\section{How the local field of an fcc spin lattice responds to changes}

The local field measures the root-mean-square dipolar coupling of a nuclear spin to its neighbours. In a powder of like spins it fixes both the second moment of the resonance line and the spin temperature reached by demagnetisation from a given field and temperature. On this page we derive it from a lattice sum, change one condition at a time, and predict the sign and size of the response, first by reasoning and then by calculation.

\subsection{Reference system and conventions}

The reference system is a model of an fcc $^{27}$Al powder. Every site carries an assumed spin $I=2.5$ with an assumed gyromagnetic ratio $\gamma/2\pi=11$ MHz/T, and the assumed edge of the cubic cell is $a=0.4$ nm. All numbers below belong to this model. The premises are:

\begin{itemize}
\item A grain holds $N$ identical spins at fixed positions, and each spin is assigned the surroundings of an infinite lattice.
\item The Hamiltonian consists of the Zeeman and dipolar terms, before and after each change. It has no quadrupolar or electron-mediated term.
\item The grains are independent, and their orientations are uniformly distributed.
\item The spin temperature is high enough for the entropy to be expanded to second order in $1/T$.
\end{itemize}

We use SI units and dimensionless spin operators, with the applied field $B$ along $z$. The bracket $\langle A\rangle=\mathrm{Tr}\,A/\mathrm{Tr}\,1$ is a normalised trace, and an overbar is an average over grain orientations. The second moment $M_2$ is in field units; in angular frequency units it is $\gamma^2M_2$.

\subsection{Local fields from traces}

With the total moment $\mathcal{M}=\gamma\hbar\sum_j I_{jz}$, the Hamiltonian is $H=-B\mathcal{M}+H_d$, where
\begin{equation}
H_d=\sum_{j<k}d_{jk}\sum_{\alpha\beta}I_{j\alpha}D_{\alpha\beta}I_{k\beta},\qquad
d_{jk}=\frac{\mu_0}{4\pi}\frac{\gamma^2\hbar^2}{r_{jk}^3}.
\end{equation}
Here $D_{\alpha\beta}=\delta_{\alpha\beta}-3n_\alpha n_\beta$, and $\mathbf{n}$ is the unit vector along the bond of length $r_{jk}$. The secular part $H_d'$ is the part that commutes with $\mathcal{M}$, obtained by averaging over rotations about $z$. This replaces $D$ by $P_2\,\mathrm{diag}(1,1,-2)$, where $P_2=(3\cos^2\theta-1)/2$ and $\theta$ is the angle between bond and field:
\begin{equation}
H_d'=\sum_{j<k}d_{jk}P_2(\cos\theta_{jk})\left(\mathbf{I}_j\cdot\mathbf{I}_k-3I_{jz}I_{kz}\right).
\end{equation}
The full and secular local fields are the fields in which the Zeeman term has the same mean square as the corresponding dipolar term:
\begin{equation}
B_L^2=\frac{\langle H_d^2\rangle}{\langle\mathcal{M}^2\rangle},\qquad
B_L'^2=\frac{\langle H_d'^2\rangle}{\langle\mathcal{M}^2\rangle}.
\end{equation}

The traces follow from $\langle I_{j\alpha}\rangle=0$ and $\langle I_{j\alpha}I_{k\beta}\rangle=X\delta_{jk}\delta_{\alpha\beta}$, with $X=I(I+1)/3$. The denominator is $N\gamma^2\hbar^2X$. A product of two different pair terms contains a spin that appears once, so its trace vanishes. The square of one pair term gives $d_{jk}^2X^2\sum_{\alpha\beta}D_{\alpha\beta}^2$, and $D$ has the eigenvalues $1,1,-2$, whose squares add to 6. Hence
\begin{equation}\label{eq:traces}
\langle H_d^2\rangle=6X^2\sum_{j<k}d_{jk}^2,\qquad
\langle H_d'^2\rangle=6X^2\sum_{j<k}d_{jk}^2P_2^2 .
\end{equation}
On equivalent sites the sum over pairs is $N/2$ times the sum over the neighbours $k$ of one spin. With $b=\mu_0\gamma\hbar/4\pi$,
\begin{equation}\label{eq:BL}
B_L^2=b^2I(I+1)\,S_6,\qquad S_6=\sum_k r_k^{-6},
\end{equation}
\begin{equation}\label{eq:BLsec}
B_L'^2=b^2I(I+1)\sum_k\frac{P_2^2(\cos\theta_k)}{r_k^6}.
\end{equation}

\subsection{The link to the second moment}

For $B\gg B_L$ we take the line at the Larmor frequency to be governed by $H_d'$. Van Vleck's formula for its second moment is
\begin{equation}
M_2=-\frac{\langle[H_d',I_x]^2\rangle}{\gamma^2\hbar^2\langle I_x^2\rangle},\qquad I_x=\sum_jI_{jx}.
\end{equation}
The scalar products in $H_d'$ commute with $I_x$, which leaves
\begin{equation}
[H_d',I_x]=-3i\sum_{j<k}d_{jk}P_2\left(I_{jy}I_{kz}+I_{jz}I_{ky}\right).
\end{equation}
Minus the mean square of this commutator is $18X^2\sum_{j<k}d_{jk}^2P_2^2$, which is $3\langle H_d'^2\rangle$ by Eq.~\eqref{eq:traces}. The denominator equals $\langle\mathcal{M}^2\rangle$, so in each grain
\begin{equation}\label{eq:third}
B_L'^2=\tfrac13M_2 .
\end{equation}
In a powder every bond takes all directions with equal weight, and $\overline{P_2^2}=\frac12\int_{-1}^{1}P_2^2\,d\cos\theta=1/5$. The grains share one line centre, so the second moment of the powder line is $\overline{M_2}$, and
\begin{equation}\label{eq:powder}
B_L^2=5\,\overline{B_L'^2}=\tfrac53\,\overline{M_2}.
\end{equation}
Equations \eqref{eq:third} and \eqref{eq:powder} hold pair by pair, so they survive any rearrangement of like spins.

\subsection{The link to the spin temperature}

The cross term $\langle\mathcal{M}H_d\rangle$ vanishes, because each of its products contains a spin that appears once. The entropy at spin temperature $T$ is therefore
\begin{equation}
\mathcal{S}=Nk_B\ln(2I+1)-\frac{\langle\mathcal{M}^2\rangle\,(B^2+B_L^2)}{2k_BT^2}.
\end{equation}
Suppose the spins are isolated from the lattice and keep a single temperature while the field is lowered reversibly. Then $\sqrt{B^2+B_L^2}/T$ is constant, and a sweep from $B_i$ and $T_i$ to zero field ends at
\begin{equation}\label{eq:Tf}
T_f=T_i\,\frac{B_L}{\sqrt{B_i^2+B_L^2}}.
\end{equation}
For $B_i\gg B_L$, the final temperature is proportional to $B_L$ and shares its relative changes.

\subsection{Lattice sums and reference values}

Write the sites as $(a/2)(h,k,l)$ with integers $h,k,l$. For fcc, $h+k+l$ is even; for bcc, the three integers have the same parity; for simple cubic (sc), all three are even. With $s=h^2+k^2+l^2$, the identity $s^{-3}=\frac12\int_0^\infty t^2e^{-ts}dt$ turns the lattice sum into an integral over Gaussian sums, which factorise. In terms of $\vartheta_\pm(t)=\sum_h(\pm1)^he^{-th^2}$,
\begin{equation}\label{eq:sum}
a^6S_6=32\int_0^\infty t^2\,[\Theta(t)-1]\,dt,
\end{equation}
where the subtracted 1 removes the origin and
\begin{equation}
\begin{aligned}
\Theta_{\mathrm{fcc}}&=\tfrac12(\vartheta_+^3+\vartheta_-^3),\qquad
\Theta_{\mathrm{sc}}=\tfrac18(\vartheta_++\vartheta_-)^3,\\
\Theta_{\mathrm{bcc}}&=\Theta_{\mathrm{sc}}+\tfrac18(\vartheta_+-\vartheta_-)^3 .
\end{aligned}
\end{equation}
Below $t=1/5$ we evaluate the integrals with the small-$t$ forms from Poisson summation, $\vartheta_+\simeq\sqrt{\pi/t}$ and $\vartheta_-\simeq0$.

For fcc the result is $a^6S_6=115.63$. The twelve nearest neighbours, at $a/\sqrt2$, supply 83.0\% of it. Equations \eqref{eq:BL} and \eqref{eq:powder} give $B_L=0.362$ mT and $\overline{M_2}=0.0787$ mT$^2$. The rms line width is 0.281 mT, and the rms secular local field of the powder is 0.162 mT.

Demagnetisation from $B_i=1$ T and $T_i=4$ K ends at $T_f=1.45$ mK. At the start, the ratio of Zeeman to thermal energy is $\gamma\hbar IB_i/k_BT_i=3.3 \times 10^{-4}$, in keeping with the high-temperature premise.

\subsection{Change 1: compress the lattice}

\emph{What happens if the cell edge shrinks to $a(1-\delta)$, with $\delta=0.01$?}

\paragraph{Reasoning.} Every distance shrinks by the same factor and no angle changes. Each dipolar field grows as $r^{-3}$, so both local fields should rise by about $3\delta$ and the second moment by about $6\delta$. A larger local field is reached earlier in the downward sweep, so the demagnetised spins should end up warmer.

\paragraph{Calculation.} The number $a^6S_6$ does not depend on $a$. Marking reference values with a subscript 0,
\begin{equation}
\frac{B_L}{B_{L0}}=(1-\delta)^{-3}.
\end{equation}
The local field rises by 3.06\% and the second moment by 6.22\%. By Eq.~\eqref{eq:Tf}, the final temperature rises to 1.49 mK.

\subsection{Change 2: replace the powder by a single crystal}

\emph{How do the local fields change if the applied field lies along $[100]$, $[110]$ or $[111]$ of one crystal?}

\paragraph{Reasoning.} Equation \eqref{eq:BL} contains no angle, so $B_L$ and $T_f$ stay fixed. For the secular field, compare $\sum P_2^2$ over the nearest neighbours with its powder value $12/5$. Along $[100]$, four bonds have $P_2=-1/2$ and eight have $P_2=1/4$, so the sum is $3/2$. Along $[111]$, six have $P_2=-1/2$ and six have $P_2=1/2$, so the sum is 3. We expect $M_2$ to fall along $[100]$ and to rise along $[111]$, by roughly $3/8$ and $1/4$.

\paragraph{Calculation.} Let $\mathbf{u}$ be the field direction in the cubic axes, and define $q_u=u_1^4+u_2^4+u_3^4$ and likewise $q_n$ for a bond. Average over the bonds related to $\mathbf{n}$ by cubic symmetry. Terms odd in a component drop out, while $n_1^2$, $n_1^4$ and $n_1^2n_2^2$ become $1/3$, $q_n/3$ and $(1-q_n)/6$. Thus $\cos^2\theta$ becomes $1/3$, and $\cos^4\theta$ becomes $q_nq_u/3+(1-q_n)(1-q_u)/2$. With $K=(5q-3)/2$ for either vector, the averages are
\begin{equation}\label{eq:cubic}
P_2\to0,\qquad P_2^2\to\tfrac15\left[1+\tfrac32K(\mathbf{n})K(\mathbf{u})\right].
\end{equation}
Inserting this in Eq.~\eqref{eq:BLsec} gives
\begin{equation}\label{eq:aniso}
\frac{M_2(\mathbf{u})}{\overline{M_2}}=1+\kappa K(\mathbf{u}),\qquad
\kappa=\frac{3}{2S_6}\sum_k\frac{K(\mathbf{n}_k)}{r_k^6}.
\end{equation}
The remaining sum is $Q=\sum_kq_{n_k}r_k^{-6}$, for which $\kappa=\frac34(5Q/S_6-3)$. We use $s^{-5}=\frac1{24}\int_0^\infty t^4e^{-ts}dt$ and generate the factor $h^4$ by two derivatives with respect to $t$, written as dots:
\begin{equation}
a^6Q=4\int_0^\infty t^4\left(\ddot\vartheta_+\vartheta_+^2+\ddot\vartheta_-\vartheta_-^2\right)dt .
\end{equation}
The result is $\kappa=-0.255$. The first shell, with $K=-1/4$, would give $-3/8$ by itself; the second shell lies along the cube axes, has $K=1$, and works against it.

For $[100]$, $[110]$ and $[111]$, $K(\mathbf{u})$ is $1$, $-1/4$ and $-2/3$, and $B_L'$ is 0.140, 0.167 and 0.175 mT. The second moment falls by 25.5\% along $[100]$ and rises by 17.0\% along $[111]$. The predicted signs hold, and the sizes are smaller than the first-shell estimates. Since $1/3\le q_u\le1$, these two directions are the extremes.

The plot below follows $M_2/\overline{M_2}$ from Eq.~\eqref{eq:aniso} as the field turns through an angle $\psi$ in the $(1\bar{1}0)$ plane, from $[001]$, which is equivalent to $[100]$, through the maximum along $[111]$ at $\psi=54.7^\circ$ to $[110]$. The curves for the full lattice sum, $\kappa=-0.255$, and for the first shell alone, $\kappa=-3/8$, have the same shape and cross the powder value at the same angle. The more distant shells reduce the relative departure from that value to 68\% of the first-shell estimate.

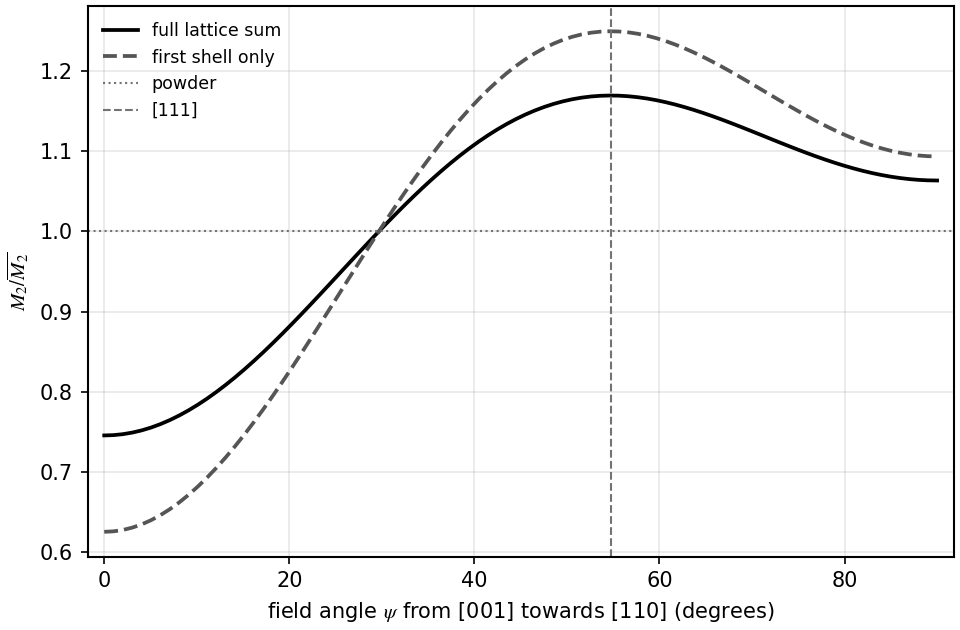

\subsection{Change 3: strain the cell at constant volume}

\emph{Each grain is stretched by $e^{\varepsilon}$ along one of its cube axes and scaled by $e^{-\varepsilon/2}$ along the other two, with $\varepsilon=0.01$. Is the response as large as in Change 1?}

\paragraph{Reasoning.} Bonds near the strain axis lengthen and bonds across it shorten. The first-order change of a bond length is proportional to $P_2$ of its angle to that axis, and $P_2$ averages to zero in every cubic shell. The response should therefore be of order $\varepsilon^2$, far below that of Change 1, with the same leading sign for stretching and squeezing. That sign is open: the mean square bond length grows, which lowers $S_6$, while the spread of lengths raises it because $r^{-6}$ is convex.

\paragraph{Calculation.} Let $\phi$ be the angle between bond and strain axis, and $p=P_2(\cos\phi)$. The squared length is multiplied by
\begin{equation}
e^{2\varepsilon}\cos^2\phi+e^{-\varepsilon}\sin^2\phi=1+2p\,\varepsilon+(1+p)\,\varepsilon^2+O(\varepsilon^3),
\end{equation}
so $r^{-6}$ is multiplied by $1-6p\,\varepsilon+(24p^2-3p-3)\,\varepsilon^2$ to second order. By Eq.~\eqref{eq:cubic} with $K(\mathbf{u})=1$, the weighted lattice average of $p$ is zero and that of $p^2$ is $(1+\kappa)/5$. Therefore
\begin{equation}
\frac{\Delta S_6}{S_6}=\tfrac35(3+8\kappa)\,\varepsilon^2+O(\varepsilon^3).
\end{equation}
With the first-shell value $\kappa=-3/8$ the two effects cancel, so the more distant shells decide the sign. The full sum makes the coefficient positive, $0.58$. To second order, $\overline{M_2}$ rises by 58 parts per million and $B_L$ by half as much, less than a hundredth of the response in Change 1.

\subsection{Change 4: change the lattice at constant density}

\emph{The same spins are rearranged on a bcc or an sc lattice with the same number density $\rho$. Does the local field rise or fall?}

\paragraph{Reasoning.} The cubic cell holds $\rho a^3=4$, 2 and 1 sites for fcc, bcc and sc. Along this sequence the nearest neighbours become fewer but closer, and these effects oppose each other. The first two shells are 12 sites at $a/\sqrt2$ and 6 at $a$ for fcc, 8 at $\sqrt3a/2$ and 6 at $a$ for bcc, and 6 at $a$ and 12 at $\sqrt2a$ for sc. The table gives their contributions to $S_6/\rho^2$, together with the full sum from Eq.~\eqref{eq:sum}.

\begin{center}
\begin{tabular}{lcccc}
Lattice & First shell & Second shell & Both & Full sum\\
\hline
fcc & 6.000 & 0.375 & 6.375 & 7.227\\
bcc & 4.741 & 1.500 & 6.241 & 7.261\\
sc & 6.000 & 1.500 & 7.500 & 8.402
\end{tabular}
\end{center}

For sc the first shell ties with fcc and the second is four times larger, so we expect a rise. For bcc the stronger second shell nearly makes up for the weaker first, so we expect a small change, with two shells suggesting a fall.

\paragraph{Calculation.} At fixed $\rho$, $B_L$ is proportional to the square root of the last column. It rises by 7.8\% for sc and by 0.24\% for bcc. The two-shell estimate has the wrong sign for bcc: the shells it leaves out contribute 1.02 for bcc against 0.85 for fcc, which outweighs the difference between the first two shells.

\subsection{Change 5: dilute the spins}

\emph{A random fraction $x=0.1$ of the sites is given to atoms without nuclear spin, and the lattice is left in place. Does $B_L$ fall by the same fraction?}

\paragraph{Reasoning.} The neighbours contribute additively to $B_L^2$, as Eq.~\eqref{eq:BL} shows. Removing a fraction $x$ of them removes that fraction of the square, so $B_L$ should fall by about $x/2$.

\paragraph{Calculation.} With independent occupation of the sites, a pair in Eq.~\eqref{eq:traces} survives with probability $(1-x)^2$, and a spin in $\langle\mathcal{M}^2\rangle$ with probability $1-x$. For a large sample,
\begin{equation}
\frac{B_L}{B_{L0}}=\sqrt{1-x}.
\end{equation}
The local field falls by 5.13\% and the second moment by 10\%. Reaching the same spin density by uniform expansion would lower $B_L$ by the full fraction $x$, since Change 1 gives $B_L\propto\rho$. Dilution has the weaker effect because the surviving pairs keep their short distances. A compression with $(1-\delta)^6=1-x$, that is, by 1.74\% in the cell edge, restores the reference value.

\subsection{Change 6: change the nuclear spin}

\emph{The spin $5/2$ is replaced by a spin $1/2$ on the same lattice. Which way does $B_L$ move?}

\paragraph{Reasoning.} The answer depends on what is held fixed, because the source of the field is the rms moment $\gamma\hbar\sqrt{I(I+1)}$. At fixed $\gamma$, a smaller spin has a smaller moment, and $B_L$ should fall. At fixed maximum projection $\mu=\gamma\hbar I$, a smaller spin has relatively larger transverse components, and $B_L$ should rise.

\paragraph{Calculation.} Equation \eqref{eq:BL} gives
\begin{equation}
B_L\propto\gamma\hbar\sqrt{I(I+1)}=\mu\sqrt{1+1/I}.
\end{equation}
At fixed $\gamma$ the factor is $\sqrt{3/35}$, and $B_L$ falls to 0.106 mT. At fixed $\mu$, which requires a fivefold $\gamma$, the factor is $\sqrt{15/7}$, and $B_L$ rises to 0.530 mT.

\subsection{The responses side by side}

The entries are relative changes from the reference powder, in per cent.

\begin{center}
\begin{tabular}{lcc}
Change & $B_L$ & $M_2$\\
\hline
Compression, $\delta=0.01$ & $+3.06$ & $+6.22$\\
Crystal, field along $[100]$ & $0$ & $-25.5$\\
Crystal, field along $[110]$ & $0$ & $+6.37$\\
Crystal, field along $[111]$ & $0$ & $+17.0$\\
Strain, $\varepsilon=0.01$, second order & $+0.0029$ & $+0.0058$\\
bcc at equal density & $+0.24$ & $+0.48$\\
sc at equal density & $+7.82$ & $+16.3$\\
Dilution, $x=0.1$ & $-5.13$ & $-10$\\
$I=1/2$ at fixed $\gamma$ & $-70.7$ & $-91.4$\\
$I=1/2$ at fixed $\mu$ & $+46.4$ & $+114$
\end{tabular}
\end{center}

In every powder row, $B_L^2/\overline{M_2}$ stays at $5/3$, so the second moment of the line predicts the final spin temperature through Eqs.~\eqref{eq:powder} and \eqref{eq:Tf} without knowledge of the lattice. In the single-crystal rows, Eq.~\eqref{eq:aniso} changes the ratio to $5/[3(1+\kappa K)]$, which runs from 1.42 along $[111]$ to 2.24 along $[100]$. In all rows the secular field of each grain follows from its own second moment as $B_L'^2=M_2/3$.